# Inferring NAND string parameters from the source-drain asymmetry of the back-pattern shift

A NAND cell is read through all the other cells of its string. Programming those cells raises their resistance, so the word-line voltage needed to draw the sensing current rises although the charge in the selected cell has not changed. This is the back-pattern shift. Its size depends on the side of the selected cell on which the resistance is added. We derive this asymmetry, use it to infer three string parameters from four threshold readings, and carry the reading errors through to a prediction for a vertical string programmed from the drain side toward the source.

## The string model

The string has $N$ cells between the bit line, at its drain end, and the source line. Voltages are measured from the source line, and the bit line is held at $V_{BL}$. The **gate threshold** $V_G$ is the voltage on the selected word line at which the string carries the fixed sensing current $I$. The premises are:

1. The selected cell is a square-law transistor in triode, with constant gain $b$ and intrinsic threshold $V_T$. It has no body effect; the last section relaxes this premise.
2. The unselected cells and the select transistors are ohmic resistors. They add up to $R_s$ on the source side of the selected cell and $R_d$ on its drain side.
3. Programming an unselected cell adds a resistance $\rho$, the same at every position and channel potential.
4. The pattern in the other cells leaves $V_T$ and $b$ unchanged: there is no disturb, charge loss or capacitive interference.

The source of the selected cell sits at $IR_s$. With $D$ its drain-source voltage,

$$I=b\left[(V_G-IR_s-V_T)\,D-\frac{D^2}{2}\right],\qquad D=V_{BL}-I(R_s+R_d).\tag{1}$$

Because the current is fixed, the resistances fix $D$, and (1) is linear in $V_G$:

$$V_G=V_T+IR_s+\frac{I}{bD}+\frac{D}{2}.\tag{2}$$

Triode operation requires $0<D<V_G-IR_s-V_T$. By (2), this means

$$D>0\qquad\text{and}\qquad g\equiv\frac{I}{bD^2}>\frac12 .\tag{3}$$

## The asymmetry

Resistance on either side takes voltage away from the selected cell at the rate $\partial D/\partial R_s=\partial D/\partial R_d=-I$. Resistance on the source side also lifts the cell's source, through the term $IR_s$. Differentiating (2) gives the threshold shift per added resistance:

$$S_s=\frac{\partial V_G}{\partial R_s}=\frac{I^2}{bD^2}+\frac I2,\qquad S_d=\frac{\partial V_G}{\partial R_d}=\frac{I^2}{bD^2}-\frac I2 .\tag{4}$$

Thus $S_s=I(g+\tfrac12)$ and $S_d=I(g-\tfrac12)$. Both are positive in triode, and

$$S_s-S_d=I .$$

The difference also holds for finite steps. A resistance $\Delta R$ gives the same $D$ on whichever side it is placed, so the last two terms of (2) are the same in both cases and the two thresholds differ by $I\,\Delta R$. This difference measures $\Delta R$ without knowledge of $b$, $D$ or $V_T$.

To apply (2) to patterns, let $m_s$ and $m_d$ count the programmed cells on the source and drain sides, and let $u=I\rho$. With all unselected cells erased, let the total series resistance be $R_0$ and its source-side part $R_{s0}$. Define $D_0=V_{BL}-IR_0$ and $V_*=V_T+IR_{s0}$. Then

$$V_G=V_*+m_su+\frac{I}{bD}+\frac D2,\qquad D=D_0-(m_s+m_d)\,u .\tag{5}$$

## The data

Take a model string of $N$ = 128 cells, sensed at $I$ = 50 nA with $V_{BL}$ = 0.5 V. The selected cell is number 64 from the drain end. Its gate threshold is read under four patterns, in which a group of $m$ = 56 cells on each side is either erased or programmed. All remaining unselected cells are erased. The readings were made for this exercise and are rounded to 1 mV.

| Pattern | $m_s$ | $m_d$ | Symbol | Gate threshold (mV) |
|---|---|---|---|---|
| Both groups erased | 0 | 0 | $V_0$ | 2625 |
| Source-side group programmed | $m$ | 0 | $V_s$ | 2704 |
| Drain-side group programmed | 0 | $m$ | $V_d$ | 2670 |
| Both groups programmed | $m$ | $m$ | $V_{sd}$ | 2772 |

We assign each reading an independent error with an assumed standard deviation $\sigma$ = 0.5 mV, and treat $I$ and $V_{BL}$ as free of error. The problem is to find $\rho$, $D_0$ and $b$, the sensitivities (4), and the uncertainty of each.

## Inverting the readings

Write $x=mu$ for the voltage drop added by one programmed group, $D_1=D_0-x$ for the drain-source voltage with one group programmed, and $A=I/b$. Equation (5) gives

$$V_0=V_*+\frac{A}{D_1+x}+\frac{D_1+x}{2},\qquad V_d=V_*+\frac{A}{D_1}+\frac{D_1}{2},$$

$$V_s=V_d+x,\qquad V_{sd}=V_*+x+\frac{A}{D_1-x}+\frac{D_1-x}{2}.$$

The unknown $V_*$ drops out of three combinations:

$$\begin{aligned}
X&=V_s-V_d=x,\\
Y&=V_{sd}-V_0=\frac{2Ax}{D_1^2-x^2},\\
Z&=V_{sd}-V_s-V_d+V_0=\frac{2Ax^2}{D_1\,(D_1^2-x^2)}.
\end{aligned}\tag{6}$$

Here $X$ is the asymmetry and $Y$ is the shift with both groups programmed. The third combination, $Z$, is the amount by which that shift exceeds the sum of the two one-sided shifts; it comes from the curvature of the term $A/D$. The data give $X$ = 34 mV, $Y$ = 147 mV and $Z$ = 23 mV.

The first line of (6) gives $\rho$. Dividing the third line by the second gives $Z/Y=x/D_1$, so $D_1=XY/Z$. Putting this back into the second line gives $A=XY(Y^2-Z^2)/(2Z^2)$. The parameters are therefore

$$\rho=\frac{X}{mI},\qquad D_0=\frac{X(Y+Z)}{Z},\qquad b=\frac{2IZ^2}{XY(Y^2-Z^2)},\tag{7}$$

and the value of $g$ with both groups erased is

$$g_0=\frac{I}{bD_0^2}=\frac{Y(Y-Z)}{2X(Y+Z)}.\tag{8}$$

For $X>0$ and $0<Z<Y$, which the data satisfy, this solution is unique and has positive $\rho$, $b$ and $D$ in all four patterns. Its values are $\rho$ = 12.1 kΩ, $D_0$ = 251 mV and $b$ = 502 nA/V².

The solution must also satisfy the triode condition under which it was derived. Equation (8) gives $g_0$ = 1.58, above 1/2. Programming lowers $D$ and so raises $g$, and (3) therefore holds for all four patterns. The four readings have been spent on four unknowns, counting $V_*$, so no residual remains with which to test the premises.

The source-side curve rises above the drain-side curve by $mI\rho$ in the plot of the shift $V_G-V_0$ against group size, drawn from (5) with the inferred parameters at $I$ = 50 nA and $V_{BL}$ = 0.5 V. A second gap, between the shift with both groups programmed and the sum of the one-sided shifts, comes from the curvature of $A/D$ and opens only quadratically at small $m$. At $m$ = 56, where the model matches the readings by construction, the two gaps are $X$ = 34 mV and $Z$ = 23 mV.

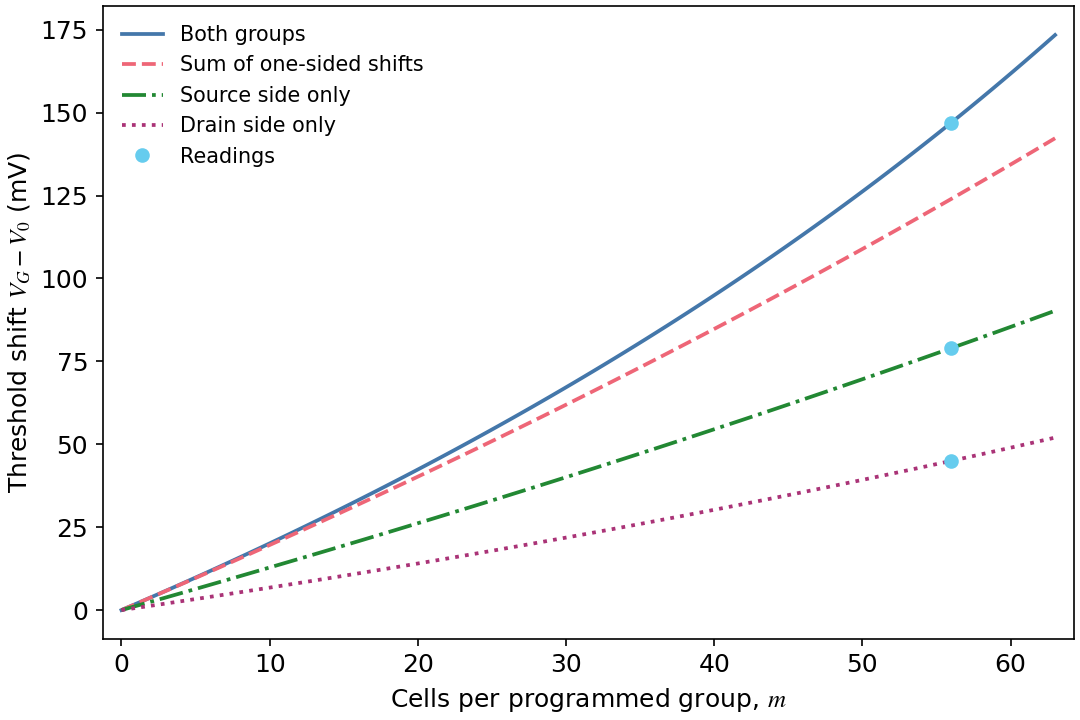

## How the errors carry through

### Errors of the three combinations

For independent readings of equal variance, the variance of a linear combination is $\sigma^2$ times the sum of its squared coefficients. The covariance of two combinations is $\sigma^2$ times the scalar product of their coefficient vectors. In the order $(V_0,V_s,V_d,V_{sd})$, the vectors of $X$, $Y$ and $Z$ are

$$(0,1,-1,0),\qquad(-1,0,0,1),\qquad(1,-1,-1,1).$$

They are mutually orthogonal, so the three errors are uncorrelated, with $\sigma_X=\sigma_Y=\sqrt2\,\sigma$ and $\sigma_Z=2\sigma$. The entries of each vector add up to zero, so an offset common to all readings cancels. To first order in the errors, any function $f(X,Y,Z)$ has the variance

$$\sigma_f^2=\sigma^2\left[2\left(\frac{\partial f}{\partial X}\right)^2+2\left(\frac{\partial f}{\partial Y}\right)^2+4\left(\frac{\partial f}{\partial Z}\right)^2\right].\tag{9}$$

All uncertainties below are standard deviations to this order.

### Errors of the parameters

Logarithmic differentiation of (7) and (8) gives

$$\frac{\delta\rho}{\rho}=\frac{\delta X}{X},\qquad
\frac{\delta D_0}{D_0}=\frac{\delta X}{X}+\frac{Y}{Y+Z}\left(\frac{\delta Y}{Y}-\frac{\delta Z}{Z}\right),$$

$$\frac{\delta b}{b}=-\frac{\delta X}{X}-\frac{3Y^2-Z^2}{Y^2-Z^2}\,\frac{\delta Y}{Y}+\frac{2Y^2}{Y^2-Z^2}\,\frac{\delta Z}{Z},$$

$$\frac{\delta g_0}{g_0}=-\frac{\delta X}{X}+\left(\frac1Y+\frac{2Z}{Y^2-Z^2}\right)\delta Y-\frac{2Y}{Y^2-Z^2}\,\delta Z .$$

The table lists the size of each term when $\delta X$, $\delta Y$ and $\delta Z$ are set to their standard deviations. By (9), the terms add in quadrature.

| Parameter | Inferred value | From $X$ (%) | From $Y$ (%) | From $Z$ (%) | Total (%) |
|---|---|---|---|---|---|
| $\rho$ (kΩ) | 12.14 ± 0.25 | 2.1 | 0 | 0 | 2.1 |
| $D_0$ (mV) | 251 ± 11 | 2.1 | 0.4 | 3.8 | 4.3 |
| $b$ (nA/V²) | 502 ± 47 | 2.1 | 1.5 | 8.9 | 9.3 |
| $g_0$ | 1.58 ± 0.04 | 2.1 | 0.6 | 1.4 | 2.6 |

The resistance step has the smallest relative error, because it follows from the asymmetry alone. Separating $b$ from $D_0$ needs the curvature $Z$, which is the smallest of the three combinations and has the largest error. It supplies the largest term for both parameters. The series resistance $R_0=(V_{BL}-D_0)/I$ inherits the error of $D_0$ and is 4.97 ± 0.22 MΩ.

The group size controls these errors. For $x\ll D_0$, equation (6) gives $X\propto m$, $Y\propto m$ and $Z\to2Ax^2/D_0^3\propto m^2$. At fixed $\sigma$ in this limit, the relative error of $\rho$ scales as $1/m$, and those of $b$ and $D_0$ scale as $1/m^2$.

The errors of $b$ and $D_0$ are correlated. A positive error in $Z$ raises $b$ and lowers $D_0$, and the two changes partly cancel in the product $bD_0^2$. Treating them as independent would give $g_0$ an error of 12.7% in place of 2.6%.

The sensitivities (4) depend on that product. With both groups erased they are

- source side: $S_s$ = 104 ± 2 mV/MΩ,
- drain side: $S_d$ = 54 ± 2 mV/MΩ.

Since 1 mV/MΩ is 1 nA, their difference is the sensing current. Both carry the same error $I\,\delta g_0$, which cancels in the difference.

## Prediction for programming from drain to source

Now start from an erased string and program every cell in turn, from the drain end toward the source. When the $j$-th cell is verified, the $j-1$ cells on its drain side are already programmed, and its verified threshold includes their resistance. The remaining $N-j$ cells are programmed afterward, and all lie on its source side. Its drain-source voltages at verify and in the full string are

$$D_j=D_0-(j-1)u,\qquad D_f=D_0-(N-1)u .$$

We take $b$ and $R_0$ to be the same for every selected position. The inferred $D_f$ is 174 mV, which is positive, so (3) holds throughout the sequence.

Let $H_j^+$ be the shift between verify and the final read. Let $H_j^-$ be the shift of the $j$-th programmed cell in the reverse order, where the later cells lie on its drain side. Subtracting (5) at verify from (5) in the full string gives

$$H_j^\pm=\frac Ib\left(\frac1{D_f}-\frac1{D_j}\right)\pm\frac{(N-j)\,u}{2}.\tag{10}$$

Programming from the drain side thus costs an extra shift of $(N-j)I\rho$.

| Place $j$ in the sequence | Drain to source, $H_j^+$ (mV) | Source to drain, $H_j^-$ (mV) | Difference (mV) |
|---|---|---|---|
| 1 | 214.0 | 136.8 | 77.1 |
| 32 | 172.5 | 114.2 | 58.3 |
| 64 | 123.7 | 84.8 | 38.9 |
| 96 | 67.1 | 47.6 | 19.4 |
| 128 | 0 | 0 | 0 |

Each shift is the integral of a positive sensitivity (4) over the resistance added after verify. That interval shrinks as $j$ grows, so the first cell shifts most.

To find the error of this largest shift, express it through the uncorrelated combinations. With $t=(N-1)/m$ and $W=Y-(t-1)Z$, inserting (7) in (10) gives

$$H_1^\pm=P\pm\frac{tX}{2},\qquad P=\frac{t\,Y(Y-Z)}{2W}.\tag{11}$$

The derivatives of $P$ with respect to $Y$ and $Z$ are

$$P_Y=P\left(\frac1Y+\frac1{Y-Z}-\frac1W\right),\qquad P_Z=P\,\frac{(t-2)\,Y}{(Y-Z)\,W},$$

and (9) gives, for either programming order,

$$\sigma_H^2=\sigma^2\left(\frac{t^2}{2}+2P_Y^2+4P_Z^2\right).$$

Here $t$ = 2.27, $P_Y$ = 1.12 and $P_Z$ = 0.47. The first cell of the model string shifts by 214.0 ± 1.2 mV when programming runs from drain to source, and by 136.8 ± 1.2 mV in the reverse order. The difference $tX$ is 77.1 ± 1.6 mV.

The relative error of $H_1^+$ is 0.57%, less than a tenth of that of $b$. Equation (11) shows why: at $t=2$ it reduces to $P=Y$, and the curvature drops out. Groups that together cover most of the string put $t$ near 2, so the prediction depends little on how the data are divided between $b$ and $D_0$.

### Comparison with the generating values

The readings were generated from (5) with the assumed values $\rho$ = 12 kΩ, $b$ = 500 nA/V², $R_0$ = 5 MΩ and $V_*$ = 2.1 V, and then rounded. These values give $H_1^+$ = 213.5 mV. The inferred $\rho$, $b$, $R_0$ and $H_1^+$ each lie within one standard deviation of their generating values.

## Which results depend on the absence of body effect

Replace premise 1 by a linear body effect: at channel potential $\phi$ the local threshold is $V_T+(n-1)\phi$, with a constant $n\ge1$. The current becomes

$$I=b\int_{IR_s}^{IR_s+D}(V_G-V_T-n\phi)\,d\phi ,$$

which reduces to (1) for $n=1$. Integrating and solving for the gate threshold gives

$$V_G=V_T+nIR_s+\frac{I}{bD}+\frac{nD}{2}.$$

The sensitivities are now $I^2/(bD^2)\pm nI/2$, with the plus sign on the source side, and they differ by $nI$.

This threshold has the form (5) with $\rho$, $D_0$ and $b$ replaced by $n\rho$, $nD_0$ and $b/n$, and with $V_*=V_T+nIR_{s0}$. Pattern readings at one current and one bit-line voltage therefore cannot determine $n$, and (7) returns these three combinations. The separate values of $\rho$, $D_0$, $b$ and $R_0$ rest on the premise $n=1$. The predicted shifts (10) and (11), including the extra shift from programming toward the source, depend on the same combinations as the readings and hold for any constant $n$.